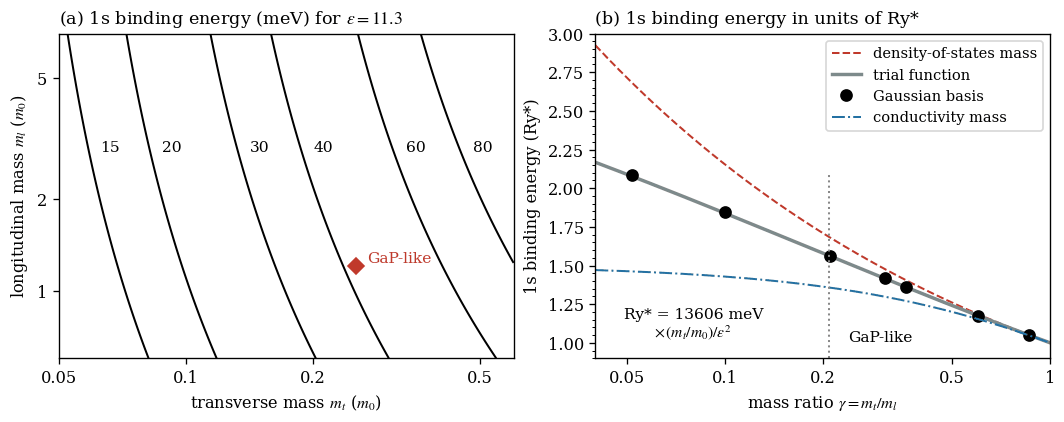

# A quarter for every doubling

An extra electron in a semiconductor can be held by a donor atom, much as hydrogen holds its own. In many crystals, though, the electron is heavier along one direction (mass $m_l$) than across it ($m_t$). How much tighter does that make the grip?

Follow the grey line in panel (b) from its right-hand end, where the masses are equal. Each halving of $\gamma=m_t/m_l$ is an equal step to the left, and the line climbs almost straight. Two halvings, to $\gamma=0.25$, lift it by about half a unit. So, with $m_t$ fixed, each doubling of the heavy mass adds about a quarter of Ry\*, the energy unit printed in the panel.

A heavier electron can be squeezed closer to the donor at less cost in kinetic energy. But only one direction gets this discount. Even an infinite $m_l$ would leave a flat, two-dimensional hydrogen atom, bound by exactly 4 Ry\*. The quarter rule would pass that ceiling after twelve doublings, so it must fail somewhere beyond the left edge.

## Now try germanium

Take $m_t=0.082$ and $m_l=1.59$ free-electron masses, and a dielectric constant $\epsilon=15.4$. The mass ratio is $\gamma\approx0.052$, and the energy unit is

$$\mathrm{Ry}^*=13606\times\frac{0.082}{15.4^2}\approx4.7\ \text{meV}.$$

Multiply by the height of the leftmost black dot: the binding comes out just under 10 meV.

Panel (a) offers a check. Find germanium's two masses there and note which lines enclose the spot. Those lines were drawn for $\epsilon=11.3$, so multiply their labels by $(11.3/15.4)^2\approx0.54$. Your answer should fall between the two results.

The calculation treats the donor as a bare point charge in a uniform medium. Close to a real donor's core that picture breaks down, and the lowest level can shift by an amount that differs from element to element.

Cost: the calculation behind this took 0.1 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
